# Appendix: Single-sideband conversion limit of a nested in-phase and quadrature modulator

## Model and conventions

The optical input field is $e^{i\omega_0 t}$, with unit power. With this sign of the exponent, a factor $e^{+i\Omega t}$ with $\Omega>0$ raises the optical frequency. The modulator divides the light equally between two child Mach–Zehnder modulators, called I and Q, and recombines their outputs with a relative phase of $\pi/2$. All splitters are balanced, the waveguides are lossless, and the arm phases follow the drives instantaneously.

Each child has two arms with drive phases $+\varphi$ and $-\varphi$. Static phases $-\pi/2$ and $+\pi/2$ in these arms set the child at null, so that its field transmission is

$$
s=\tfrac12\left(-i\,e^{i\varphi}+i\,e^{-i\varphi}\right)=\sin\varphi .
$$

The drives are sinusoidal and in quadrature,

$$
\varphi_I=m\cos\theta,\qquad \varphi_Q=m\sin\theta,\qquad \theta=\Omega t ,
$$

where $m\ge 0$ is the phase amplitude in each arm, in radians. The outer splitter and the outer combiner each contribute a factor $1/\sqrt2$. The output field is therefore $e^{i\omega_0 t}a(\theta)$ with

$$
a(\theta)=\tfrac12\left[\sin(m\cos\theta)+i\sin(m\sin\theta)\right].
$$

The conversion efficiency $\eta$ is the power in the line at $\omega_0+\Omega$ divided by the input power.

## Result

The output contains the odd orders $1,-3,5,-7,\dots$ and no others:

$$
a(\theta)=J_1(m)e^{i\theta}-J_3(m)e^{-3i\theta}+J_5(m)e^{5i\theta}-J_7(m)e^{-7i\theta}+\cdots
$$

Hence $\eta=J_1^2(m)$. Its largest value over all $m$ is 0.339, or −4.70 dB, reached at $m=m_1$, where $m_1$ is 1.84 rad.

The first peak of the wanted line, at $m_1$, is higher than its later ones. The curves give the powers $J_1^2$ of the wanted line and $J_3^2$ of order $-3$, relative to the input power, against the phase amplitude $m$. At $m_1$ order $-3$ is still weak, whereas around the next zero of $J_1$ it carries more power than the wanted line.

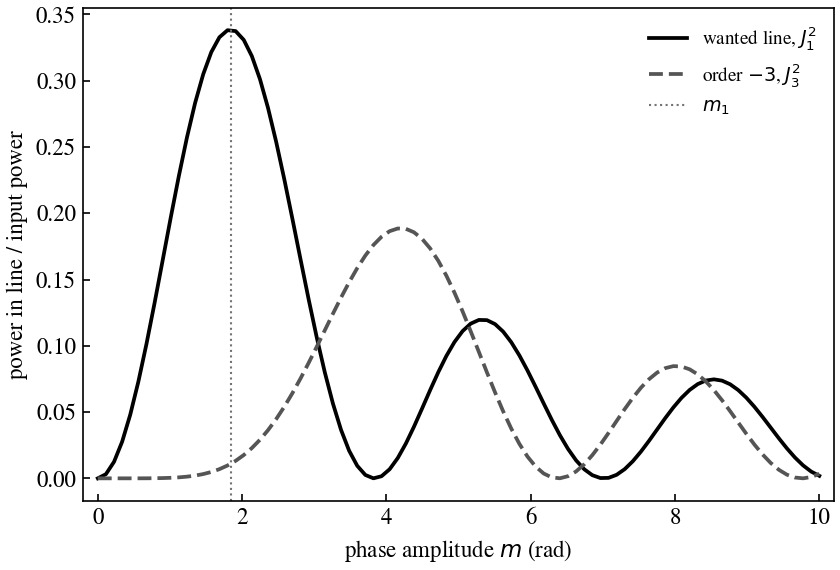

## First derivation: power series and Bessel's equation

**Spectrum.** For integer $n\ge0$ define the Bessel functions by their power series,

$$
J_n(m)=\sum_{s=0}^{\infty}\frac{(-1)^s}{s!\,(s+n)!}\left(\frac m2\right)^{2s+n},\qquad J_{-n}=(-1)^nJ_n .
$$

Multiply the exponential series of $e^{mw/2}$ and $e^{-m/(2w)}$:

$$
e^{\frac m2\left(w-\frac1w\right)}=\sum_{r,s\ge0}\frac{(-1)^s}{r!\,s!}\left(\frac m2\right)^{r+s}w^{\,r-s}.
$$

Collecting the terms with $r-s=n$ gives the coefficient $J_n(m)$, for either sign of $n$. Setting $w=e^{i\theta}$ yields

$$
e^{im\sin\theta}=\sum_{n=-\infty}^{\infty}J_n(m)e^{in\theta}.
$$

The series shows that $J_n(-m)=(-1)^nJ_n(m)$. Subtracting the expansion for $-m$ and dividing by $2i$ thus retains the odd orders. Combining $n$ with $-n$ gives

$$
\sin(m\sin\theta)=2\sum_{k=0}^{\infty}J_{2k+1}(m)\sin[(2k+1)\theta].
$$

The replacement $\theta\to\theta+\pi/2$ turns $\sin\theta$ into $\cos\theta$, and $\sin[(2k+1)\theta]$ into $(-1)^k\cos[(2k+1)\theta]$. Therefore

$$
\sin(m\cos\theta)=2\sum_{k=0}^{\infty}(-1)^kJ_{2k+1}(m)\cos[(2k+1)\theta].
$$

Insert both expansions in $a(\theta)$. With $N=2k+1$, each order contributes

$$
J_N(m)\left[(-1)^k\cos N\theta+i\sin N\theta\right].
$$

For even $k$ the bracket is $e^{iN\theta}$. For odd $k$ it is $-\cos N\theta+i\sin N\theta=-e^{-iN\theta}$. Thus

$$
a(\theta)=\sum_{k=0}^{\infty}(-1)^kJ_{2k+1}(m)\exp\!\left[i(-1)^k(2k+1)\theta\right],
$$

which is the stated spectrum. The coefficient of $e^{i\theta}$ is $J_1(m)$, so $\eta=J_1^2(m)$.

**First stationary point.** Termwise differentiation of the series gives $(mJ_1)'=mJ_0$, or

$$
J_1'(m)=J_0(m)-\frac{J_1(m)}{m},
$$

and also Bessel's equation of order one,

$$
(mJ_1')'=-\frac{m^2-1}{m}J_1 .
$$

Near $m=0$, both $J_1$ and $mJ_1'$ are positive, since $J_1$ begins as $m/2$. For $0<m<1$ the right-hand side of Bessel's equation is positive as long as $J_1$ is positive. Then $mJ_1'$ grows, $J_1$ grows with it, and neither can return to zero. Hence $J_1'>0$ for $0<m\le1$.

At $m=2$ the slope $J_1'$ is −0.0645, which is negative. A stationary point therefore lies between 1 and 2. For $0<m\le2$ the terms of the alternating series for $J_1$ decrease in magnitude, so that

$$
J_1(m)\ge\frac m2\left(1-\frac{m^2}{8}\right)>0 .
$$

At a stationary point with $m>1$, Bessel's equation gives $J_1''=-(1-1/m^2)J_1$. This is negative between 1 and 2, so every stationary point there is a maximum. Two maxima would need a minimum between them; the stationary point is therefore unique in this interval. It is the root $m_1$ of

$$
m_1J_0(m_1)=J_1(m_1),
$$

with the value 1.8412.

**Proof that the maximum is global.** For $m>1$ define

$$
G(m)=J_1^2+\frac{(mJ_1')^2}{m^2-1}.
$$

Its derivative is

$$
G'=2J_1J_1'+\frac{2mJ_1'(mJ_1')'}{m^2-1}-\frac{2m(mJ_1')^2}{(m^2-1)^2}.
$$

Bessel's equation makes the second term equal to $-2J_1J_1'$. The first two terms cancel, leaving

$$
G'=-\frac{2m^3J_1'^2}{(m^2-1)^2}\le0 .
$$

For $m>m_1$ it follows that

$$
J_1^2(m)\le G(m)\le G(m_1)=J_1^2(m_1),
$$

where the last equality uses $J_1'(m_1)=0$. For $0\le m<m_1$ the function $J_1$ increases from zero. Thus $J_1^2(m_1)$ is the largest efficiency at any drive amplitude.

## Second derivation: four-arm symmetry and power balance

**Selection rule.** Treat the device as one interferometer with four arms. Writing each sine in exponentials gives

$$
a(\theta)=\frac1{4i}\sum_{q=0}^{3}i^q
\exp\!\left[im\cos\left(\theta-\frac{q\pi}{2}\right)\right].
$$

The drive phases of successive arms are displaced by a quarter period, and their static phases advance by $\pi/2$. Advancing $\theta$ by $\pi/2$ permutes the arms and leaves one common factor:

$$
a\left(\theta+\frac\pi2\right)=i\,a(\theta).
$$

Let

$$
c_n=\frac1{2\pi}\int_0^{2\pi}a(\theta)e^{-in\theta}\,d\theta
$$

be the Fourier coefficient of order $n$. Shifting the integration variable by $\pi/2$ gives $c_n=i^{\,1-n}c_n$. A nonzero coefficient requires $i^{\,1-n}=1$, that is, $n=4p+1$ with integer $p$. The carrier $n=0$, the image $n=-1$ and the line $n=3$ vanish by this symmetry.

**Amplitudes.** For an allowed order, the shift $u=\theta-q\pi/2$ in arm $q$ produces the factor $i^{q(1-n)}=1$. All four arms therefore contribute equally, and

$$
c_n=\frac1{2\pi i}\int_0^{2\pi}e^{im\cos u-inu}\,du .
$$

Bessel's integral is

$$
J_n(m)=\frac1{2\pi}\int_0^{2\pi}e^{i(m\sin v-nv)}\,dv .
$$

With $v=u+\pi/2$ it gives $c_n=i^{\,n-1}J_n(m)=J_n(m)$ for $n=4p+1$. Since $a$ is a smooth periodic function, its Fourier series converges to it:

$$
a(\theta)=\sum_{p=-\infty}^{\infty}J_{4p+1}(m)e^{i(4p+1)\theta}.
$$

For negative odd orders $J_{-N}=-J_N$, so this is the stated spectrum, including the minus signs at orders $-3$ and $-7$.

**Maximum for $m\le\pi$.** In the integral for $c_1$, the parts that change sign under $u\to-u$ or $u\to u+\pi$ vanish. What remains is

$$
c_1(m)=\frac2\pi\int_0^{\pi/2}\sin(m\cos u)\cos u\,du .
$$

Two differentiations give

$$
c_1''(m)=-\frac2\pi\int_0^{\pi/2}\sin(m\cos u)\cos^3u\,du .
$$

For $0<m\le\pi$ and $0<u<\pi/2$, the argument $m\cos u$ lies between 0 and $\pi$. The integrand is positive, so $c_1$ is strictly concave on this interval. Its slope is

$$
c_1'(m)=\frac2\pi\int_0^{\pi/2}\cos(m\cos u)\cos^2u\,du .
$$

The slope starts at $1/2$ for $m=0$ and is −0.395 at $m=\pi$. It therefore has one zero in between, and this zero is the maximum of $c_1$ on the interval. Numerical maximisation of $c_1$ places it at 1.84 rad. Since $c_1(0)=0$, and since $c_1(\pi)$, with the value 0.285, is positive, concavity keeps $c_1$ positive for $0<m\le\pi$. The maximum of $c_1$ is thus also that of $c_1^2$.

**Power bound for $m>\pi$.** By Parseval's theorem, the power in one line cannot exceed the mean output power. With angle brackets for the mean over one period,

$$
c_1^2\le\langle|a|^2\rangle
=\tfrac14\left[\langle\sin^2\varphi_I\rangle+\langle\sin^2\varphi_Q\rangle\right]
=\tfrac14\left[1-J_0(2m)\right].
$$

The last step uses $\sin^2\varphi=\frac12(1-\cos2\varphi)$ and $J_0(x)=\langle\cos(x\cos\theta)\rangle$.

A bound on $J_0$ completes the argument. The function $g(x)=\sqrt x\,J_0(x)$ obeys

$$
g''+Q\,g=0,\qquad Q(x)=1+\frac1{4x^2},
$$

which is Bessel's equation of order zero without its first-derivative term. Consequently,

$$
\frac{d}{dx}\left(g^2+\frac{g'^2}{Q}\right)=-\frac{Q'}{Q^2}g'^2\ge0 ,
$$

because $Q$ decreases. For $x\to\infty$, the asymptotic form $g\to\sqrt{2/\pi}\cos(x-\pi/4)$, together with its derivative, gives the bracket the limit $2/\pi$. It follows that $g^2\le2/\pi$, or $|J_0(x)|\le\sqrt{2/(\pi x)}$ for $x>0$.

With $x=2m$ and $m>\pi$,

$$
c_1^2\le\frac14\left(1+\frac1{\sqrt{\pi m}}\right)<\frac14\left(1+\frac1\pi\right).
$$

The right-hand side is 0.330, which is below the efficiency 0.339 at the maximum found for $m\le\pi$. That maximum is therefore global, and both derivations give the same limit.

## What each route assumes

Both routes use the same device model: balanced splitters, equal phase amplitudes in all arms, zero loss, both children at null, a relative phase of $\pi/2$ at the outer combiner, and sinusoidal drives in quadrature. They differ in their mathematical premises.

- **First route.** It assumes the power series of the Bessel functions, which converge for every finite $m$ and may be multiplied and differentiated term by term. The spectrum follows from trigonometric cancellation between the children. The global maximum follows from Bessel's equation of order one. Neither a Fourier integral nor a power balance enters.
- **Second route.** It assumes the four-arm symmetry, Bessel's integral, the convergence of the Fourier series of a smooth periodic function, and Parseval's theorem. The global maximum also uses Bessel's equation of order zero and the large-argument form of $J_0$. The generating function and the equation of order one do not enter.

The sinusoidal form of the drive is essential to the limit. Suppose that the child transmissions $s_I$ and $s_Q$ may instead be any real periodic waveforms between $-1$ and $1$. Let $\alpha$ be the phase of $c_1$. Then

$$
|c_1|=\tfrac12\left\langle s_I\cos(\theta+\alpha)+s_Q\sin(\theta+\alpha)\right\rangle
\le\tfrac12\left(\frac2\pi+\frac2\pi\right)=\frac2\pi .
$$

Square waves $s_I=\mathrm{sgn}(\cos\theta)$ and $s_Q=\mathrm{sgn}(\sin\theta)$ reach this bound. The corresponding efficiency $4/\pi^2$ is 0.405, or −3.92 dB, and exceeds the sinusoidal limit.

## O-band silicon shifter at fixed drive amplitude

Consider a silicon frequency shifter at a wavelength of 1310 nm, driven at $m=$ 1 rad. Its photon energy is 0.946 eV. This is below the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so one photon alone does not supply the energy of a transition across the gap. All other losses are set to zero by the model.

The power that does not reach the wanted line can be located port by port. The second port of the outer combiner carries $\frac12(s_I-is_Q)=a^*$, up to a constant phase. It holds the mirrored spectrum, with the same total power as the used port. The complementary ports of the two children together carry $\frac12[1+J_0(2m)]$. The three contributions add up to the input power.

| Quantity | $m=$ 1 | $m=m_1$ |
|---|---:|---:|
| Wanted line, $J_1^2$ | 0.194 | 0.339 |
| Wanted line, dB | −7.13 | −4.70 |
| Order $-3$ relative to wanted line, dB | −27.0 | −14.9 |
| Used port, all lines | 0.194 | 0.350 |
| Second port of outer combiner | 0.194 | 0.350 |
| Complementary child ports, together | 0.612 | 0.301 |

Raising the drive from $m=$ 1 to $m_1$ increases the wanted line by 2.43 dB. It also raises order $-3$ relative to the wanted line by 12.1 dB. If the arm phase is proportional to voltage and the drive load is a fixed resistance, the electrical drive power grows by a factor of 3.39.

The expansion of $a(\theta)$ holds at each value of $\theta$, so it also applies to a swept drive with $\theta'(t)=2\pi f(t)$, provided that $m$ and the quadrature are held constant during the sweep. The wanted line then has the frequency offset $f(t)$, while order $-3$ has the offset $-3f(t)$ and sweeps in the opposite direction at three times the rate.

For a model lidar, assume a linear sweep from 4 GHz to 12 GHz in 0.1 ms and a stationary target at 50 m in vacuum. Part of the shifter output serves as the local oscillator. With sweep rate $\gamma$ and echo delay $\tau=2L/c$, where $L$ is the target distance, the wanted line beats with its own echo at $\gamma\tau$, which is 26.7 MHz. Order $-3$ beats with its own echo at $3\gamma\tau$, or 80.1 MHz. Products between these two lines have frequencies $f(t_1)+3f(t_2)$, where $t_1$ and $t_2$ are each either $t$ or $t-\tau$. These frequencies are at least 16 GHz while both fields lie within the sweep. An assumed receiver cutoff of 1 GHz removes them.

A range calculation based on $\gamma\tau$ assigns the second beat to a false target at $3L$, here 150 m. Its beat amplitude relative to the true one is $J_3^2/J_1^2$. In electrical power, at $m=$ 1, the false signal lies at −54.1 dB relative to the true signal.